# Morel–Anderson pseudopotential: limits and scaling

## Statement

Set $\hbar=k_B=1$. An isotropic metal has a constant density of states $N$ per spin and a constant Coulomb repulsion $V>0$; let $\mu=NV$. The band enters as a frequency cutoff $E_F$, identified with its half-width. The linearised Eliashberg equation for the even-frequency pairing self-energy is

$$\phi_n=2\pi T\sum_{0<\omega_m<E_F}(\lambda_{nm}-\mu)\frac{\phi_m}{Z_m\omega_m},\qquad \omega_m=(2m+1)\pi T,\tag{1}$$

with $\lambda_{nm}$ the phonon kernel averaged over $\pm\omega_m$ and $Z_m$ the mass renormalisation. Assume that $\lambda_{nm}=0$ if either frequency exceeds a cutoff $\omega_c<E_F$, and that $Z_m=1$ above $\omega_c$. Both cutoffs are multiples of $2\pi T$.

For $T/\omega_c\to0$, the sum may be stopped at $\omega_c$ if $\mu$ is replaced by

$$\mu^*(\omega_c)=\frac{\mu}{1+\mu L}<\min\left(\mu,\frac1L\right),\qquad L=\ln\frac{E_F}{\omega_c}.\tag{2}$$

Two admissible cutoffs $\omega_a,\omega_b$ are related by

$$\frac1{\mu^*(\omega_a)}=\frac1{\mu^*(\omega_b)}+\ln\frac{\omega_b}{\omega_a}.\tag{3}$$

## Proof

Above $\omega_c$, (1) makes $\phi_n$ a constant $\phi_h$, obeying $\phi_h=-\mu(A+L_T\phi_h)$, where

$$A=2\pi T\sum_{0<\omega_m<\omega_c}\frac{\phi_m}{Z_m\omega_m},\qquad L_T=\sum_{\omega_c<\omega_m<E_F}\frac{2\pi T}{\omega_m}.$$

Hence $\phi_h=-\mu A/(1+\mu L_T)$. The Coulomb term of (1) is independent of $n$, so it takes this value below $\omega_c$ too: $\mu$ becomes $\mu/(1+\mu L_T)$.

The digamma function, with $\psi(y+\tfrac12)=\ln y+1/(24y^2)+O(y^{-4})$, gives

$$L_T=\psi\left(\frac{E_F}{2\pi T}+\frac12\right)-\psi\left(\frac{\omega_c}{2\pi T}+\frac12\right)=L-\frac{\pi^2T^2}{6}\left(\frac1{\omega_c^2}-\frac1{E_F^2}\right)+O\left(\frac{T^4}{\omega_c^4}\right).$$

Thus $1/\mu^*\to1/\mu+L$. Both terms are positive, which proves the bound; subtraction at two cutoffs proves (3).

## Scaling and limits

Dimensional analysis leaves three parameters: $\mu$, $E_F/\omega_c$ and $T/\omega_c$. At zero temperature $\mu^*/\mu=1/(1+x)$ depends on the single variable $x=\mu L$. The geometric series in $x$ or $1/x$ gives:

| Regime | Reached by | Two-term form | Relative error |
|---|---|---|---|
| Weak, $x\ll1$ | $\mu\to0$ or $\omega_c\to E_F$ | $\mu-\mu^2L$ | $-x^2$ |
| Saturated, $x\gg1$ | $\mu\to\infty$ or $E_F/\omega_c\to\infty$ | $1/L-1/(\mu L^2)$ | $-1/x^2$ |

**Crossover.** The asymptotes $\mu$ and $1/L$ meet at $x=1$, where $\mu^*=\mu/2$ and the cutoff is $\omega_\times=E_Fe^{-1/\mu}$.

**Sensitivity.** Differentiating (2),

$$\frac{\partial\ln\mu^*}{\partial\ln\mu}=\frac1{1+x},\qquad\frac{\partial\ln\mu^*}{\partial\ln\omega_c}=-\frac{\partial\ln\mu^*}{\partial\ln E_F}=\mu^*.$$

**Temperature.** The expansion of $L_T$ raises $\mu^*$, to leading order, by

$$\delta\mu^*=\frac{\pi^2T^2\mu^{*2}}{6}\left(\frac1{\omega_c^2}-\frac1{E_F^2}\right).\tag{4}$$

The expansion parameter $2\pi T/\omega_c$ reaches 1 when a single frequency remains below the cutoff.

**Pairing threshold.** Take $\lambda_{nm}=\lambda$ and $Z_m=1+\lambda$ below a phonon energy $\Omega$, and choose $\omega_c=\Omega$. Pairing sets in when the reduced kernel's eigenvalue $(\lambda-\mu^*)S/(1+\lambda)$ reaches 1, where $S=\sum_{0<\omega_m<\Omega}2\pi T/\omega_m$. Since $S$ diverges logarithmically as $T\to0$, this happens if $\lambda>\mu^*(\Omega)$. Therefore $\lambda>1/\ln(E_F/\Omega)$ suffices for every $\mu$.

## Numbers for a model d-band metal

A model of niobium's kind has the assumed parameters $E_F$ = 3 eV (band width 6 eV), $\Omega$ = 25 meV and $\mu$ = 0.5. The results belong to this model.

| $\omega_c$ (meV) | $L$ | $x$ | $\mu^*$ | $1/L$ |
|---|---|---|---|---|
| 25 | 4.79 | 2.39 | 0.147 | 0.209 |
| 250 | 2.48 | 1.24 | 0.223 | 0.402 |
| 1500 | 0.693 | 0.347 | 0.371 | 1.44 |

The crossover lies at $\omega_\times$ = 406 meV, so the first two rows are on the saturated side and the third on the weak side. Doubling $\mu$ raises $\mu^*(\Omega)$ to 0.173; doubling $E_F$ lowers it to 0.134. At $2\pi T=\Omega/5$, or 9.23 K, (4) adds 3.6 × 10⁻⁵ to $\mu^*(\Omega)$. The model pairs for $\lambda$ above 0.147, less than a third of the bare repulsion.

How much of the bare repulsion survives at a given cutoff? The plot shows $\mu^*(\omega_c)$ from (2) at $E_F$ = 3 eV, for $\mu$ = 0.5 and for twice that value, with the model's asymptotes $\mu$ and $1/L$, which cross at $\omega_\times$ = 406 meV, where half of the repulsion is left. Above $\omega_\times$ the model's curve rises towards the bare $\mu$; far below it both curves approach $1/L$ from beneath, and $\mu^*$ depends only weakly on $\mu$.

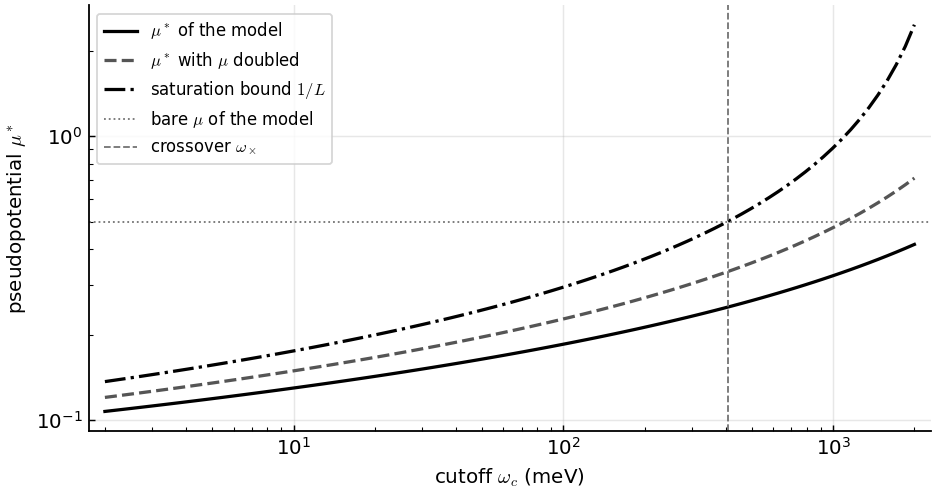

